**Prediction: remove 3% of the trapped charge at the grain boundary, and the green spiral should turn inward.**

Follow one electron up to the boundary. In this 300 K thermionic model, a uniform sheet of trapped charge, fixed under bias, raises a barrier of 0.80 eV. The barrier height varies almost as the charge squared, so 3% less charge lowers the peak by about 46 meV. With $kT = 25.9$ meV, the electron's chance of crossing grows by $e^{46/25.9} \approx 5.9$. An electron coming back gains the same factor, so the whole black curve moves up with its shape nearly intact.

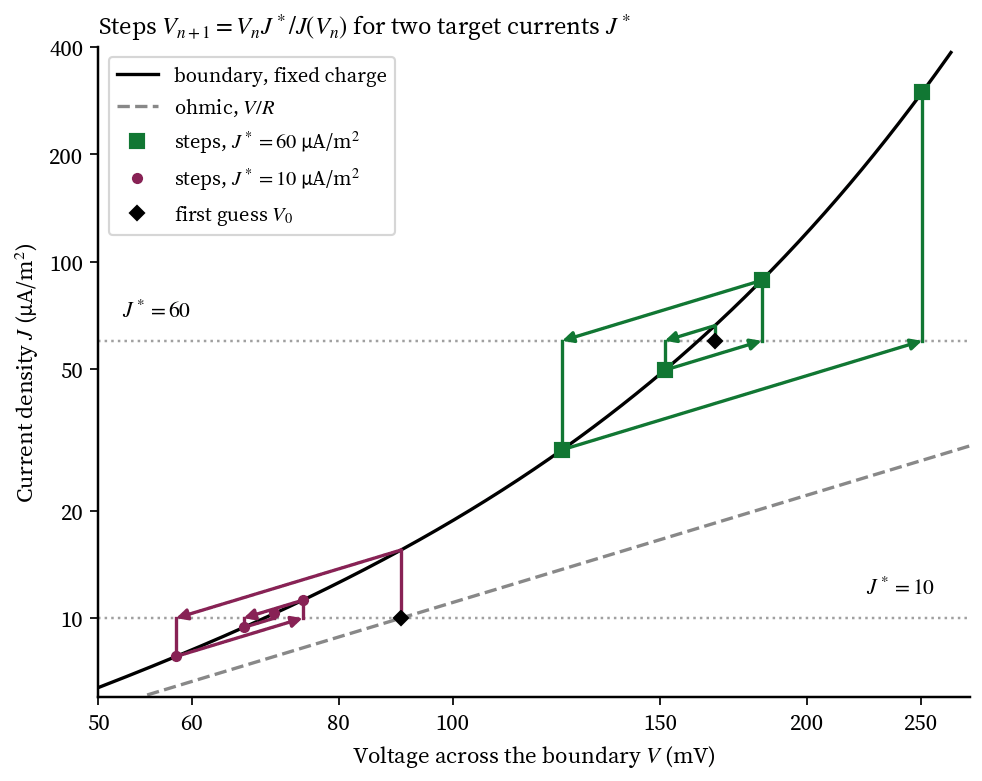

Raising the curve 5.9-fold acts on the iteration like lowering the target to $60/5.9 \approx 10$. The new solution for $J^*=60$ should therefore lie almost where the drawn curve crosses the lower dotted line.

The slope there decides the outcome. Each slanted arrow has slope 1 on these logarithmic axes, and near a solution a step multiplies the error in $\ln V$ by $1-\alpha$, where $\alpha$ is the curve's local slope. Errors shrink if $\alpha$ lies between 0 and 2, as the dark red steps show.

Started from the same upper diamond, the green path should first leap out of the frame, to about 26 mV, then return and close in.